# Level 2.5 rate functional of densities and flows

## 1. Premises and statement

**Jump process.** The process $X_t$ is a continuous-time Markov chain on a finite set of states. The time-independent rate of the jump from $x$ to $y\neq x$ is $k_{xy}$. The ordered pairs with $k_{xy}>0$ form the edge set $E$, and the chain is irreducible. The escape rate from $x$ is $r_x=\sum_y k_{xy}$, the unique stationary distribution is $\pi_x>0$, and the initial distribution $\mu$ is arbitrary.

For a record of duration $\tau$ containing $N_{xy}$ jumps from $x$ to $y$, define the empirical occupation and the empirical flow

$$\hat p_x=\frac1\tau\int_0^\tau\delta_{x,X_t}\,dt,\qquad \hat C_{xy}=\frac{N_{xy}}{\tau}. \tag{1}$$

Write $\hat z=(\hat p,\hat C)$, and let $z=(p,C)$ be a pair with $p_x\ge0$, $\sum_xp_x=1$ and $C_{xy}\ge0$ on $E$.

**Meaning of the rate functional.** With $B$ a neighbourhood of $z$, the rate functional is defined by

$$I(z)=-\lim_{B\to z}\;\lim_{\tau\to\infty}\frac1\tau\ln P(\hat z\in B). \tag{2}$$

The inner limit may be read as the upper or as the lower limit, and both readings must give the same $I$ once $B$ shrinks to $z$.

**To be shown for jumps.** If $C$ is divergence-free, that is $\sum_y(C_{xy}-C_{yx})=0$ for every $x$, then

$$I(p,C)=\sum_{(x,y)\in E}\left[C_{xy}\ln\frac{C_{xy}}{p_xk_{xy}}-C_{xy}+p_xk_{xy}\right], \tag{3}$$

and otherwise $I=\infty$. A term with $C_{xy}=0$ equals $p_xk_{xy}$, and a term with $p_x=0<C_{xy}$ is infinite.

**Diffusion.** The process obeys the overdamped Langevin equation

$$dX_t=F(X_t)\,dt+\sqrt{2D}\,dW_t \tag{4}$$

on a $d$-dimensional torus. The drift velocity $F$ is smooth and time-independent, with the mobility absorbed into it. The diffusion coefficient $D>0$ is a constant scalar, and $W_t$ is a standard Wiener process. The Fokker-Planck equation is $\partial_t\rho=-\nabla\cdot(F\rho-D\nabla\rho)$.

**To be shown for diffusions.** For a smooth normalised density $\rho>0$ and a smooth current $j$ with $\nabla\cdot j=0$,

$$I(\rho,j)=\int\frac{|j-F\rho+D\nabla\rho|^2}{4D\rho}\,dx, \tag{5}$$

and $I=\infty$ if $\nabla\cdot j\ne0$. The empirical density and current are defined in Step 7.

## 2. Jump processes

### Step 1. The constraint

Along any path, departures from a state and arrivals at it alternate. Their numbers differ through the two ends of the record:

$$\sum_y(\hat C_{xy}-\hat C_{yx})=\frac{\delta_{x,X_0}-\delta_{x,X_\tau}}{\tau}. \tag{6}$$

The right side has modulus at most $1/\tau$. If $C$ has a non-zero divergence, a small enough neighbourhood of $z$ therefore contains no possible value of $\hat z$ at large $\tau$. Its probability is zero, and $I=\infty$. From here on $C$ is divergence-free.

### Step 2. The weight of a path

The chain stays in $x$ for a time $t$ with probability $e^{-r_xt}$, and then jumps to $y$ within $dt$ with probability $k_{xy}\,dt$. By the Markov property these factors multiply. A path through the states $x_0,\dots,x_n$ has, with respect to its jump times, the probability density

$$\mathcal P=\mu(x_0)\prod_{i=1}^nk_{x_{i-1}x_i}\;\exp\left(-\int_0^\tau r_{X_t}\,dt\right).$$

The factor $k_{xy}$ occurs $\tau\hat C_{xy}$ times, and the integral equals $\tau\sum_x\hat p_xr_x$. Hence

$$\mathcal P=\mu(x_0)\exp\left\{\tau\sum_E\left[\hat C_{xy}\ln k_{xy}-\hat p_xk_{xy}\right]\right\}. \tag{7}$$

Apart from the initial factor, the weight of a path is thus a function of the pair $(\hat p,\hat C)$.

### Step 3. Change of path measure

Choose a real number $a_{xy}$ for each edge. Let $\tilde P$ be the law of the tilted chain, which has the rates $\tilde k_{xy}=k_{xy}e^{a_{xy}}$ and the same initial distribution. Both chains have the same possible paths. Dividing their weights (7) gives

$$\frac{d\tilde P}{dP}=e^{\tau\Phi_a(\hat z)},\qquad \Phi_a(p,C)=\sum_E\left[a_{xy}C_{xy}-p_xk_{xy}\left(e^{a_{xy}}-1\right)\right]. \tag{8}$$

The probability of $B$ can now be written as an expectation $\tilde{\mathbb E}$ over the tilted chain:

$$P(\hat z\in B)=\tilde{\mathbb E}\left[e^{-\tau\Phi_a(\hat z)}\,\mathbf 1_{\hat z\in B}\right].$$

Replacing $\Phi_a$ by its extreme values on $B$ yields

$$\tilde P(\hat z\in B)\,e^{-\tau\sup_B\Phi_a}\;\le\;P(\hat z\in B)\;\le\;e^{-\tau\inf_B\Phi_a}, \tag{9}$$

where $\tilde P\le1$ was used on the right. The function $\Phi_a$ is linear in $z$, so both extreme values tend to $\Phi_a(z)$ as $B$ shrinks.

### Step 4. Upper bound on the probability

The right inequality of (9) shows that the decay rate in (2) is at least $\Phi_a(z)$ for every $a$, and hence at least $\sup_a\Phi_a(z)$. The supremum separates into one problem per edge. With $m=p_xk_{xy}$ and the indices dropped, maximise

$$\varphi(a)=aC-m(e^a-1).$$

For $C>0$ and $m>0$ we have $\varphi'=C-me^a$ and $\varphi''=-me^a<0$. The maximum lies at

$$a^*=\ln\frac Cm,\qquad \varphi(a^*)=C\ln\frac Cm-C+m. \tag{10}$$

For $C=0$ the supremum is $m$, approached as $a\to-\infty$. For $m=0<C$ it is infinite. Summing over the edges shows that $\sup_a\Phi_a(z)$ is the right side of (3), including the conventions stated there. Call this sum $S(z)$. The decay rate is at least $S(z)$.

### Step 5. Lower bound on the probability

First let all $p_x$, and all $C_{xy}$ on $E$, be positive. The tilt (10) then gives the rates

$$\tilde k_{xy}=\frac{C_{xy}}{p_x}. \tag{11}$$

Insert $p$ into the master equation of this chain:

$$\sum_y\left(p_y\tilde k_{yx}-p_x\tilde k_{xy}\right)=\sum_y(C_{yx}-C_{xy})=0.$$

Because $C$ is divergence-free, $p$ is stationary for the tilted chain, and the stationary flows are $p_x\tilde k_{xy}=C_{xy}$. The tilted chain has the edge set $E$ and is therefore irreducible. The ergodic theorem for finite irreducible chains gives $\tilde P(\hat z\in B)\to1$.

The left inequality of (9) now shows that the decay rate is at most $\Phi_{a^*}(z)=S(z)$. Together with Step 4, this proves (3) for positive $p$ and $C$.

Next let some components vanish, with $S(z)$ finite; for infinite $S(z)$, Step 4 already settles the matter. The stationary pair $z_0=(\pi_x,\pi_xk_{xy})$ is positive and divergence-free, and $S(z_0)=0$. For $0<\eta<1$ the pair $z_\eta=(1-\eta)z+\eta z_0$ is positive and divergence-free as well. As a supremum of linear functions $S$ is convex, so

$$S(z_\eta)\le(1-\eta)S(z)\le S(z).$$

Every neighbourhood of $z$ contains a neighbourhood of $z_\eta$ when $\eta$ is small. Its probability therefore decays at a rate no greater than $S(z)$. This completes the proof of (3).

### Step 6. Consequences

The choice $a=0$ gives $\varphi=0$, so each term of (3) is non-negative. By (10) a term vanishes precisely when $C_{xy}=p_xk_{xy}$. If all terms vanish, the constraint on $C$ becomes the stationary master equation for $p$. Hence $z_0$ is the unique zero of $I$.

The choice $a_{xy}=1$ on every edge in the right inequality of (9) gives

$$P\Big(\sum_E\hat C_{xy}>M\Big)\le\exp\left\{-\tau\left[M-(e-1)\max_xr_x\right]\right\}.$$

Flows outside a compact set thus have an exponential cost that grows without bound with $M$. This property, exponential tightness, extends the local statement (2) to a full large deviation principle. The contraction principle then applies: the rate function of a continuous function of $\hat z$ is the minimum of (3) over all pairs that give the prescribed value.

## 3. Diffusions

### Step 7. Empirical fields and the constraint

Define $\hat\rho$ and $\hat j$ through their integrals against smooth periodic functions $f$ and vector fields $g$:

$$\int f\hat\rho\,dx=\frac1\tau\int_0^\tau f(X_t)\,dt,\qquad \int g\cdot\hat j\,dx=\frac1\tau\int_0^\tau g(X_t)\circ dX_t. \tag{12}$$

The circle denotes the scalar product in the Stratonovich (midpoint) convention. A neighbourhood of $(\rho,j)$ consists of the pairs for which finitely many such integrals lie close to those of $(\rho,j)$.

The Stratonovich integral obeys the ordinary chain rule. For $g=\nabla f$ this gives

$$\int\nabla f\cdot\hat j\,dx=\frac{f(X_\tau)-f(X_0)}{\tau},$$

which tends to zero uniformly over paths because $f$ is bounded. If $\nabla\cdot j\neq0$, there is an $f$ with $\int\nabla f\cdot j\,dx\ne0$. A small neighbourhood of $(\rho,j)$ then has zero probability at large $\tau$, and $I=\infty$.

### Step 8. Change of path measure

Let $\tilde P$ be the law of (4) with the drift $F+u$, where $u$ is a smooth field, and with the same $D$ and initial distribution. In a time step $\Delta t$ of the Euler scheme, the increment $\Delta X$ is Gaussian with variance $2D\Delta t$ in each direction. Its mean is $F\Delta t$ under $P$ and $(F+u)\Delta t$ under $\tilde P$, with the fields taken at the start of the step. The logarithm of the ratio of the two Gaussian densities is

$$\frac{|\Delta X-F\Delta t|^2-|\Delta X-(F+u)\Delta t|^2}{4D\Delta t}=\frac{u\cdot(\Delta X-F\Delta t)}{2D}-\frac{|u|^2\Delta t}{4D}.$$

The sum over steps becomes an Itô integral. Girsanov's theorem, which applies because $u$ is bounded, gives the limit

$$\ln\frac{d\tilde P}{dP}=\frac1{2D}\int_0^\tau u\cdot(dX_t-F\,dt)-\frac1{4D}\int_0^\tau|u|^2\,dt. \tag{13}$$

To express (13) through the fields (12), the Itô integral must be converted. The midpoint rule adds $\tfrac12\sum_{i,l}\partial_lu_i\,dX_l\,dX_i$ to each step, and $dX_l\,dX_i=2D\,\delta_{li}\,dt$. Therefore

$$\int_0^\tau u\circ dX_t=\int_0^\tau u\cdot dX_t+D\int_0^\tau\nabla\cdot u\,dt. \tag{14}$$

Substitution into (13) gives $d\tilde P/dP=e^{\tau\Phi_u(\hat\rho,\hat j)}$ with

$$\Phi_u(\rho,j)=\int\left[\frac{u\cdot j}{2D}-\rho\left(\frac{\nabla\cdot u}{2}+\frac{u\cdot F}{2D}+\frac{|u|^2}{4D}\right)\right]dx. \tag{15}$$

This functional is made of integrals of the type (12), so it is continuous for the neighbourhoods of Step 7. The inequalities (9) hold with $\Phi_u$ in place of $\Phi_a$.

### Step 9. Upper bound on the probability

On the torus, integration by parts has no boundary term, so $-\int\rho\,\nabla\cdot u\,dx=\int u\cdot\nabla\rho\,dx$. Introduce the excess of $j$ over the Fokker-Planck current that belongs to $\rho$,

$$w=j-F\rho+D\nabla\rho.$$

Completing the square in (15) gives

$$\Phi_u=\int\left[\frac{u\cdot w}{2D}-\frac{\rho|u|^2}{4D}\right]dx=\int\frac{|w|^2}{4D\rho}\,dx-\int\frac{\rho}{4D}\left|u-\frac w\rho\right|^2dx. \tag{16}$$

The last integral is non-negative and vanishes at $u^*=w/\rho$, which is smooth because $\rho>0$. Thus $\sup_u\Phi_u$ is the right side of (5). As in Step 4, the decay rate is at least this value.

### Step 10. Lower bound on the probability

The optimal tilt produces the drift

$$\tilde F=F+u^*=\frac{j+D\nabla\rho}{\rho},\qquad\text{so that}\qquad \tilde F\rho-D\nabla\rho=j. \tag{17}$$

Since $\nabla\cdot j=0$, the density $\rho$ is stationary for the tilted process and carries the current $j$. A diffusion with smooth drift and $D>0$ on a torus is ergodic, so $\int f\hat\rho\,dx\to\int f\rho\,dx$ under $\tilde P$.

For the current, apply (14) to a test field $g$ and insert $dX_t=\tilde F\,dt+\sqrt{2D}\,dW_t$. The noise integral has zero mean and a variance of order $\tau$, so it vanishes in probability after division by $\tau$. The ergodic theorem and an integration by parts give

$$\int g\cdot\hat j\,dx\;\to\;\int\rho\left(g\cdot\tilde F+D\,\nabla\cdot g\right)dx=\int g\cdot j\,dx.$$

Every neighbourhood of $(\rho,j)$ therefore has a tilted probability that tends to one. By the left inequality of (9), the decay rate is at most $\Phi_{u^*}(\rho,j)$. With Step 9, this proves (5).

### Step 11. Consistency of the two functionals

Take a ring of lattice spacing $h$ with occupations $p=h\rho$. Across the bond centred at $x$, let the forward and backward rates be $k_\pm=(D/h^2)\,e^{\pm F(x)h/2D}$. The products $m_\pm=h\rho(x\mp h/2)\,k_\pm$ satisfy

$$m_+-m_-=F\rho-D\rho'+O(h^2),\qquad m_++m_-=\frac{2D\rho}{h}+O(h).$$

Minimise the two terms of (3) that belong to this bond at fixed net current $C_+-C_-=j$. A Lagrange multiplier $\theta$ gives $C_\pm=m_\pm e^{\pm\theta}$, and the constraint gives $\theta=hw/(2D\rho)$ to leading order in $h$. To the same order the bond contributes

$$\tfrac12(m_++m_-)\,\theta^2=h\,\frac{w^2}{4D\rho}.$$

The sum over bonds tends to the integral (5) as $h\to0$.

## 4. Illustration: a recombination cycle at an Au centre in Si

**Model.** One electron moves among three levels: the valence band (1), the conduction band (2) and the level of the Au centre (3). The model has three transitions and no reverse ones, with these assumed rates:

- generation, $1\to2$, with $k_1$ = 10⁶ s⁻¹;
- trapping, $2\to3$, with $k_2$ = 5 × 10⁶ s⁻¹;
- recombination, $3\to1$, with $k_3$ = 2 × 10⁶ s⁻¹.

The chain is irreducible, so (3) applies. All results below belong to this model. We seek the cost of a record in which the cycle runs at twice its mean frequency.

**Functional.** A divergence-free flow has the same value $J$ on all three edges, so (3) becomes

$$I(p,J)=\sum_{i=1}^3\left[J\ln\frac{J}{p_ik_i}-J+p_ik_i\right]. \tag{18}$$

Its zero lies at $\pi_i=J_0/k_i$, where normalisation fixes the mean cycle frequency $J_0=\left(\sum_i1/k_i\right)^{-1}$. If the occupations are held at their stationary values, then

$$I(\pi,J)=3\left[J\ln\frac J{J_0}-J+J_0\right]. \tag{19}$$

**Contraction.** For $J>0$ the function (18) is strictly convex in $p$ and diverges when any $p_i\to0$, so it has a unique minimum. With a multiplier $\lambda$ for the normalisation, the condition for the minimum is $-J/p_i+k_i+\lambda=0$. Hence

$$p_i^*=\frac{J}{k_i+\lambda},\qquad J\sum_i\frac1{k_i+\lambda}=1. \tag{20}$$

On $\lambda>-\min_ik_i$ the sum decreases monotonically from infinity to zero, so $\lambda$ is unique. By (11) the tilted rates are $\tilde k_i=k_i+\lambda$: all three rates are shifted by the same amount. Using $\sum_i(p_i^*k_i-J)=-\lambda\sum_ip_i^*=-\lambda$ in (18) gives

$$I(J)=J\sum_i\ln\left(1+\frac\lambda{k_i}\right)-\lambda. \tag{21}$$

**Independent check.** The generating function $\mathbb E\,e^{sN_{31}}$ of the number of recombinations grows at the rate $\Lambda(s)$, the largest real eigenvalue of the generator with the off-diagonal entry $k_3$ multiplied by $e^s$. The characteristic equation is

$$\prod_i(\Lambda+k_i)=e^sk_1k_2k_3.$$

It gives $s=\sum_i\ln(1+\Lambda/k_i)$ and $d\Lambda/ds=\left[\sum_i1/(k_i+\Lambda)\right]^{-1}$. The condition $d\Lambda/ds=J$ is (20) with $\Lambda=\lambda$, and the Legendre transform $sJ-\Lambda$ reproduces (21).

**Numbers.** The mean cycle frequency is $J_0$ = 5.88 × 10⁵ s⁻¹, and the prescribed one is $J=2J_0$ = 1.18 × 10⁶ s⁻¹. Let generation in the model be optical, from band edge to band edge, and let both downward steps give their energy to the lattice. Each cycle then releases the Si band gap $E_g$ = 1.12 eV (compiled value at 300 K, Wing 2021). The fluctuation raises the heat output from $E_gJ_0$ = 1.06 × 10⁻¹³ W to $E_gJ$ = 2.11 × 10⁻¹³ W.

The root of (20) is $\lambda$ = 1.46 × 10⁶ s⁻¹, which gives the following occupations and tilted rates.

| Level | $\pi_i$ | $p_i^*$ | $\tilde k_i$ (s⁻¹) |
|---|---|---|---|
| 1, valence band | 0.588 | 0.478 | 2.46 × 10⁶ |
| 2, conduction band | 0.118 | 0.182 | 6.46 × 10⁶ |
| 3, Au centre | 0.294 | 0.340 | 3.46 × 10⁶ |

With the occupations held at $\pi$, equation (19) gives $I(\pi,J)=3J_0(2\ln2-1)$ = 6.82 × 10⁵ s⁻¹. With the occupations free, equation (21) gives the smaller value

**$I(J)$ = 5.45 × 10⁵ s⁻¹.**

For a record of length $\tau$ = 10⁻⁴ s, the exponents are $\tau I(\pi,J)$ = 68.2 and $\tau I(J)$ = 54.5. The least costly way for the model to double its recombination current is to move occupation from the valence band to the conduction band and the Au centre, which lowers the exponent by 20 per cent.

The contraction over the occupations lowers the cost at other cycle frequencies too, as the plot of (19) and (21) against $J/J_0$ shows for the same rates $k_1$, $k_2$ and $k_3$. Both curves vanish at the mean frequency $J_0$, and on either side of it $I(J)$ lies below $I(\pi,J)$. At the marked frequency $J=2J_0$ the gap between them is 1.36 × 10⁵ s⁻¹.

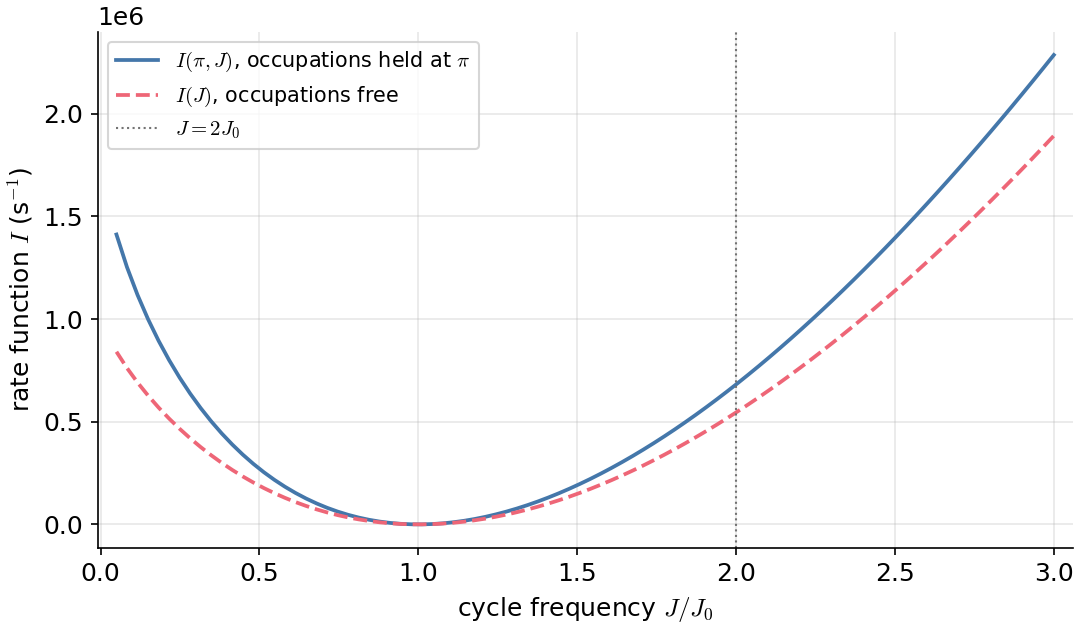

